\section*{From the Waldmann--Snider equation to the Wang Chang--Uhlenbeck equation}

A dilute gas of linear rotors is described by an operator $f(\mathbf r,\mathbf v,t)$. It is a number density in position and velocity, and a density matrix in the rotational states $|Jm\rangle$. The goal is an equation for the scalar level densities
\begin{equation}
F_J(\mathbf r,\mathbf v,t)=\sum_{m=-J}^{J}\langle Jm|f|Jm\rangle ,\qquad d_J=2J+1 .
\label{FJ}
\end{equation}
At each point marked \textbf{Predict}, cover the lines below it and write down your answer first.

\subsection*{1. Premises and conventions}

\textbf{Velocities.} Two molecules of equal mass $m_0$ have velocities $\mathbf v$ and $\mathbf v_1$, reduced mass $\mu=m_0/2$ and relative velocity $\mathbf v-\mathbf v_1=g\hat e$. Primes mark quantities before the collision in the gain term, and quantities after it in the loss term. The centre-of-mass velocity is conserved, and so is the energy:
\begin{equation}
\tfrac12\mu g^2+E_J+E_{J_1}=\tfrac12\mu g'^2+E_{J'}+E_{J_1'} .
\label{energy}
\end{equation}
Sums over levels run over channels with positive $g^2$ and $g'^2$.

\textbf{Amplitudes.} Let $\alpha=(J,m,J_1,m_1)$ label a pair state, and let $k_\alpha=\mu g_\alpha/\hbar$. The amplitude $a_{\alpha\alpha'}(\hat e,\hat e')$ is defined by the asymptotic relative wave
\begin{equation}
e^{ik_{\alpha'}\hat e'\cdot\mathbf x}|\alpha'\rangle+\sum_\alpha a_{\alpha\alpha'}(\hat e,\hat e')\,\frac{e^{ik_\alpha x}}{x}\,|\alpha\rangle ,
\label{wave}
\end{equation}
where $\mathbf x=x\hat e$ is the separation. Outgoing flux divided by incoming flux density gives the differential cross section
\begin{equation}
\sigma(\alpha'\hat e'\to\alpha\hat e)=\frac{g}{g'}\,|a_{\alpha\alpha'}(\hat e,\hat e')|^2 .
\label{sigma}
\end{equation}

\textbf{Physical premises.}
\begin{itemize}
\item Collisions are binary and local, and the molecules are uncorrelated before they meet. Exchange symmetry between the two molecules is left out.
\item The interaction conserves probability, is invariant under rotation, inversion and time reversal, and gives finite forward amplitudes and total cross sections.
\item The density matrix is diagonal in $J$, so $f=\sum_J f_J$. Coherences between different $J$ are set to zero.
\item A uniform magnetic field along $z$ adds $\hbar\omega_L J_z$ to the energy of each molecule, with dimensionless $J_z$ and the same $\omega_L$ for every $J$. Its influence during a collision is left out.
\end{itemize}

The $J$-diagonal part of the Waldmann--Snider equation is then
\begin{equation}
\frac{\partial f_J}{\partial t}+\mathbf v\cdot\nabla f_J+i\omega_L[J_z,f_J]=G_J+L_J ,
\label{WS}
\end{equation}
with a gain term bilinear in the amplitudes,
\begin{equation}
G_J=\sum_{J_1J'J_1'}\int d^3v_1\int d\hat e'\;g'\,\mathrm{Tr}_1\!\left[a(\hat e,\hat e')\,(f'_{J'}\otimes f'_{1J_1'})\,a^\dagger(\hat e,\hat e')\right],
\label{gain}
\end{equation}
and a loss term linear in the forward amplitude,
\begin{equation}
L_J=\frac{2\pi i\hbar}{\mu}\sum_{J_1}\int d^3v_1\,\mathrm{Tr}_1\!\left[a(\hat e,\hat e)\,\rho-\rho\,a^\dagger(\hat e,\hat e)\right],\quad \rho=f_J\otimes f_{1J_1}.
\label{loss}
\end{equation}
$\mathrm{Tr}_1$ is the trace over the partner's states. In (\ref{gain}), $a$ is the block from levels $(J',J_1')$ to $(J,J_1)$, and $a^\dagger$ is its adjoint. In (\ref{loss}), $a$ is the block within $(J,J_1)$.

\subsection*{2. Separate the scalar from the polarisations}

Within one level, use the tensor operators
\begin{equation}
\langle Jm|T^K_q|Jm'\rangle=(-1)^{J-m}\sqrt{2K+1}\left(\begin{array}{ccc}J&K&J\\-m&q&m'\end{array}\right),
\label{T}
\end{equation}
where $0\le K\le 2J$ and $-K\le q\le K$. The bracket is a Wigner $3j$ symbol. Its orthogonality relation gives $\mathrm{Tr}(T^{K\dagger}_qT^{K'}_{q'})=\delta_{KK'}\delta_{qq'}$, so these $d_J^2$ operators form a basis:
\begin{equation}
f_J=\sum_{Kq}\phi_J^{Kq}\,T^K_q .
\label{expand}
\end{equation}

\textbf{Predict.} What does the field do to each coefficient $\phi_J^{Kq}$?

The $3j$ symbol vanishes unless $m-m'=q$. The commutator with $J_z$ multiplies each matrix element by $m-m'$, so
\begin{equation}
[J_z,T^K_q]=q\,T^K_q .
\label{comm}
\end{equation}
Without gradients and collisions, (\ref{WS}) therefore becomes
\begin{equation}
\frac{d\phi_J^{Kq}}{dt}=-iq\omega_L\phi_J^{Kq}\quad\Longrightarrow\quad \phi_J^{Kq}(t)=\phi_J^{Kq}(0)\,e^{-iq\omega_Lt}.
\label{precess}
\end{equation}
A polarisation of rank $K$ thus has components with angular frequencies $q\omega_L$, where $q=-K,\dots,K$. The component $q=0$ stands still for every $K$. It follows that precession alone does not turn $f_J$ into a multiple of the unit matrix, and a separate premise is needed.

For $K=0$ the operator is $T^0_0=\mathbf 1_J/\sqrt{d_J}$. Orthogonality to it makes the trace of every $T^K_q$ with $K\ge1$ vanish. The trace of $f_J$ hence picks out the scalar part.

\textbf{Closure premise.} All coefficients with $K\ge1$ are set to zero in the collision term, for both partners:
\begin{equation}
f_J=\frac{F_J}{d_J}\,\mathbf 1_J .
\label{closure}
\end{equation}
The equation for $F_J$ is the trace of (\ref{WS}) over $m$. The equations for $K\ge1$ are dropped together with their unknowns. The trace of a commutator of finite matrices is zero, so $\omega_L$ disappears from the scalar equation.

\subsection*{3. The gain term}

\textbf{Predict.} Insert (\ref{closure}) in (\ref{gain}) and take the trace over $m$. Over which magnetic quantum numbers do you sum, and over which do you average?

The initial pair operator is a number times the unit matrix:
\begin{equation}
f'_{J'}\otimes f'_{1J_1'}=\frac{F'_{J'}F'_{1J_1'}}{d_{J'}d_{J_1'}}\,\mathbf 1_{J'}\otimes\mathbf 1_{J_1'} .
\label{initial}
\end{equation}
The trace of $aa^\dagger$ is the sum of $|a|^2$ over all final and all initial magnetic quantum numbers, so
\begin{equation}
\mathrm{Tr}\,G_J=\sum_{J_1J'J_1'}\int d^3v_1\int d\hat e'\;g'\,\frac{F'_{J'}F'_{1J_1'}}{d_{J'}d_{J_1'}}\sum_{mm_1m'm_1'}|a_{\alpha\alpha'}(\hat e,\hat e')|^2 .
\label{gaintrace}
\end{equation}
The two degeneracies in the denominator belong to the initial levels. This suggests a cross section summed over final and averaged over initial orientations:
\begin{equation}
\bar\sigma(J'J_1'\hat e'\to JJ_1\hat e)=\frac{1}{d_{J'}d_{J_1'}}\,\frac{g}{g'}\sum_{mm_1m'm_1'}|a_{\alpha\alpha'}(\hat e,\hat e')|^2 .
\label{sigmabar}
\end{equation}
With it the gain reads
\begin{equation}
\mathrm{Tr}\,G_J=\sum_{J_1J'J_1'}\int d^3v_1\int d\hat e'\;\frac{g'^2}{g}\,\bar\sigma(J'J_1'\hat e'\to JJ_1\hat e)\,F'_{J'}F'_{1J_1'} .
\label{gainsigma}
\end{equation}

\textbf{Predict.} Why is the weight $g'^2/g$, when a collision rate is a relative speed times a cross section?

Count the collisions. Initial pairs scatter into $d\hat e$ at the rate $g'\bar\sigma\,F'F_1'\,d\hat e\,d^3v'd^3v_1'$. At fixed centre-of-mass velocity, (\ref{energy}) gives $g'dg'=g\,dg$, and therefore
\begin{equation}
\frac{g'^2dg'}{g^2dg}=\frac{g'}{g}\quad\Longrightarrow\quad d^3v'\,d^3v_1'\,d\hat e=\frac{g'}{g}\,d^3v\,d^3v_1\,d\hat e' .
\label{jac}
\end{equation}
The factor $g'/g$ times $g'\bar\sigma$ is the weight in (\ref{gainsigma}).

\subsection*{4. The loss term}

\textbf{Predict.} The loss term contains no squared amplitude. Which theorem supplies one?

With (\ref{closure}), $\rho$ is a multiple of the unit matrix. The trace leaves the diagonal forward elements:
\begin{equation}
\mathrm{Tr}\,L_J=\frac{2\pi i\hbar}{\mu}\sum_{J_1}\int d^3v_1\,\frac{F_JF_{1J_1}}{d_Jd_{J_1}}\sum_{mm_1}2i\,\mathrm{Im}\,a_{\alpha\alpha}(\hat e,\hat e) .
\label{losstrace}
\end{equation}
Conservation of probability gives the optical theorem for each initial state $\alpha$:
\begin{equation}
\mathrm{Im}\,a_{\alpha\alpha}(\hat e,\hat e)=\frac{k_\alpha}{4\pi}\sum_{\alpha'}\int d\hat e'\,\sigma(\alpha\hat e\to\alpha'\hat e') .
\label{optical}
\end{equation}
The prefactors combine to
\begin{equation}
\frac{2\pi i\hbar}{\mu}\cdot2i\cdot\frac{k_\alpha}{4\pi}=-\frac{\hbar k_\alpha}{\mu}=-g .
\label{prefactor}
\end{equation}
The sum over $m,m_1$ divided by $d_Jd_{J_1}$ is the average over initial orientations, and the sum over $\alpha'$ contains all final ones. Hence
\begin{equation}
\mathrm{Tr}\,L_J=-\sum_{J_1J'J_1'}\int d^3v_1\int d\hat e'\;g\,\bar\sigma(JJ_1\hat e\to J'J_1'\hat e')\,F_JF_{1J_1} .
\label{losssigma}
\end{equation}
The same kind of cross section has appeared in gain and loss, but for opposite directions of the collision.

\subsection*{5. Join gain and loss}

\textbf{Predict.} Time reversal flips velocities and magnetic quantum numbers. Which further symmetry restores the velocity directions?

Time reversal equates $|a|^2$ for $\alpha'\hat e'\to\alpha\hat e$ with $|a|^2$ for the reverse process, in which all $m$ and both directions have changed sign. Inversion changes both directions back and leaves every $m$ as it is. The states $|Jm\rangle$ have definite parity, so it alters the amplitude by at most a sign. Summation over all $m$ then removes the remaining sign changes of $m$:
\begin{equation}
\sum_{\mathrm{all}\ m}|a_{\alpha\alpha'}(\hat e,\hat e')|^2=\sum_{\mathrm{all}\ m}|a_{\alpha'\alpha}(\hat e',\hat e)|^2 .
\label{reversal}
\end{equation}
Definition (\ref{sigmabar}), applied to each side, turns this into
\begin{equation}
d_{J'}d_{J_1'}\,g'^2\,\bar\sigma(J'J_1'\hat e'\to JJ_1\hat e)=d_Jd_{J_1}\,g^2\,\bar\sigma(JJ_1\hat e\to J'J_1'\hat e') .
\label{micro}
\end{equation}
Use (\ref{micro}) in (\ref{gainsigma}) and add (\ref{losssigma}). The trace of (\ref{WS}) becomes the Wang Chang--Uhlenbeck equation
\begin{equation}
\frac{\partial F_J}{\partial t}+\mathbf v\cdot\nabla F_J=\sum_{J_1J'J_1'}\int d^3v_1\int d\hat e'\,g\,\bar\sigma(JJ_1\hat e\to J'J_1'\hat e')\,\Delta ,
\label{WCU}
\end{equation}
\begin{equation}
\Delta=\frac{d_Jd_{J_1}}{d_{J'}d_{J_1'}}\,F'_{J'}F'_{1J_1'}-F_JF_{1J_1} .
\label{Delta}
\end{equation}
The densities per magnetic substate, $F_J/d_J$, enter both products in the same way. This is visible after division of $\Delta$ by $d_Jd_{J_1}$.

\subsection*{6. Carbon monoxide in a temperature gradient}

Carbon monoxide fills the gap between two plates of a process chamber. The temperature rises along $z$, the pressure $p$ is uniform, and the gas is steady and without mean flow. How far are gain and loss out of balance for one chosen group of molecules?

\textbf{Local equilibrium.} Take a rigid rotor with $E_J=BJ(J+1)$, and
\begin{equation}
F_J^{(0)}=\frac{p}{k_BT}\left(\frac{m_0}{2\pi k_BT}\right)^{3/2}e^{-m_0v^2/2k_BT}\;\frac{d_J\,e^{-E_J/k_BT}}{Q},\quad Q=\sum_Jd_J\,e^{-E_J/k_BT}.
\label{F0}
\end{equation}

\textbf{Predict.} What is $\Delta$ for these densities?

By (\ref{energy}) and conservation of the centre-of-mass velocity, both products carry the same exponential. The degeneracy ratio in (\ref{Delta}) makes their prefactors equal, so $\Delta=0$. Now write $F_J=F_J^{(0)}(1+\varphi_J)$ with $\varphi_J$ of first order in the gradient. To first order, the net collision term equals $\mathbf v\cdot\nabla F_J^{(0)}$. To lowest order, the loss is $\nu F_J^{(0)}$, with $\nu$ the loss frequency. The relative imbalance is therefore
\begin{equation}
\epsilon=\frac{\mathrm{gain}-\mathrm{loss}}{\mathrm{loss}}=\frac{v_z}{\nu}\,\frac{\partial\ln F_J^{(0)}}{\partial z} .
\label{eps}
\end{equation}

\textbf{Streaming.} Let $v_p=\sqrt{2k_BT/m_0}$ and $s=v/v_p$. The powers of $T$ in (\ref{F0}) contribute $-5/2$, and $d\ln Q/d\ln T=\bar E/k_BT$, where $\bar E$ is the mean rotational energy. Thus
\begin{equation}
\frac{\partial\ln F_J^{(0)}}{\partial z}=\frac{b}{T}\frac{dT}{dz},\qquad b=s^2-\frac52+\frac{E_J-\bar E}{k_BT} .
\label{b}
\end{equation}

\textbf{Loss.} Assume that $\bar\sigma$, summed over final levels and integrated over final directions, has one value $\sigma_t$ for all pairs of levels and all $g$. Then $\nu=(p/k_BT)\,\sigma_t\langle g\rangle$, with $\langle g\rangle$ averaged over Maxwellian partners of speed $uv_p$. Integration over the angle between the velocities gives
\begin{equation}
\frac{\langle g\rangle}{v_p}=\frac{2}{\sqrt\pi}\int_0^\infty du\,u^2e^{-u^2}\,\frac{(s+u)^3-|s-u|^3}{3su} .
\label{gint}
\end{equation}
The last fraction is $2s+2u^2/(3s)$ for $u<s$ and $2u+2s^2/(3u)$ for $u>s$. Integration by parts in the two ranges leaves
\begin{equation}
\frac{\langle g\rangle}{v_p}=\frac{e^{-s^2}}{\sqrt\pi}+\left(s+\frac{1}{2s}\right)\mathrm{erf}(s) .
\label{gmean}
\end{equation}

\textbf{Numbers.} The conditions are $T$ = 400 K, $p$ = 100 Pa, $dT/dz$ = 50 K/cm and $m_0$ = 28 amu. The model parameters are an assumed rotational constant $B$ = 0.24 meV and an assumed cross section $\sigma_t$ = 0.6 nm$^2$. Choose molecules in the level $J$ = 20 that move straight towards the hot side with $s$ = 1.5.

\textbf{Predict.} Will gain or loss be larger for this group?

The speed scale is $v_p$ = 487 m/s. With the rotational sums carried to $J$ = 80, the bracket is $b$ = 1.68. It is positive, so this group becomes denser towards the hot side. The streaming term divided by $F_J^{(0)}$ is 15.3 per millisecond, and the loss frequency is $\nu$ = 9.69 per microsecond. Equation (\ref{eps}) gives
\begin{equation}
1000\,\epsilon=\mbox{1.58} .
\label{answer}
\end{equation}
In this model, gain exceeds loss by 1.58 parts per thousand. Collisions supply the surplus of fast, rotationally excited molecules that the steady state requires as this group streams into the hotter gas.

The imbalance changes from negative to positive at a lower speed when the rotational level is higher. The curves show $1000\,\epsilon$ against $s$ for three levels $J$ and motion straight towards the hot side, with $T$ = 400 K, $p$ = 100 Pa, $dT/dz$ = 50 K/cm and the same $m_0$, $B$ and $\sigma_t$ as above. Below its crossing of the zero line a group has more loss than gain, and above it more gain than loss.

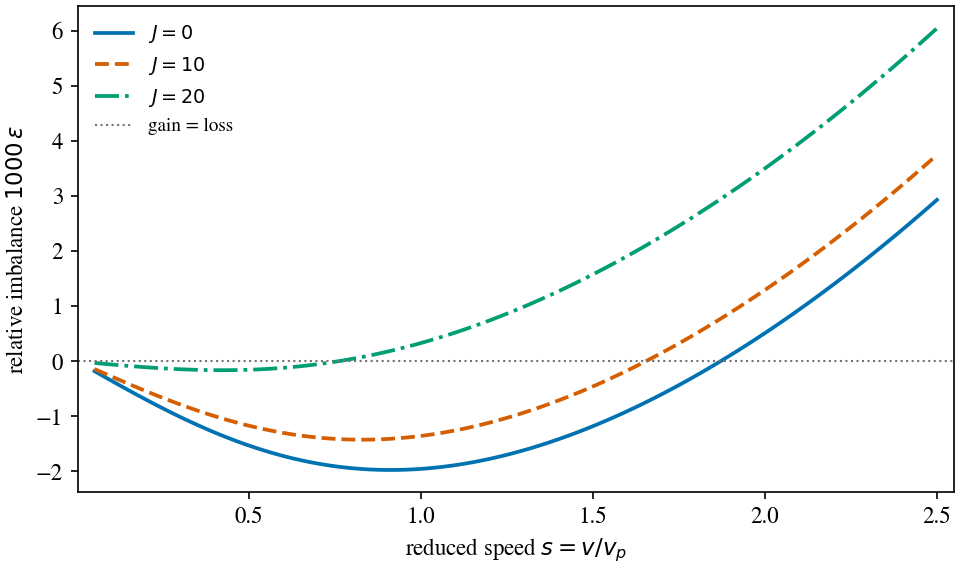

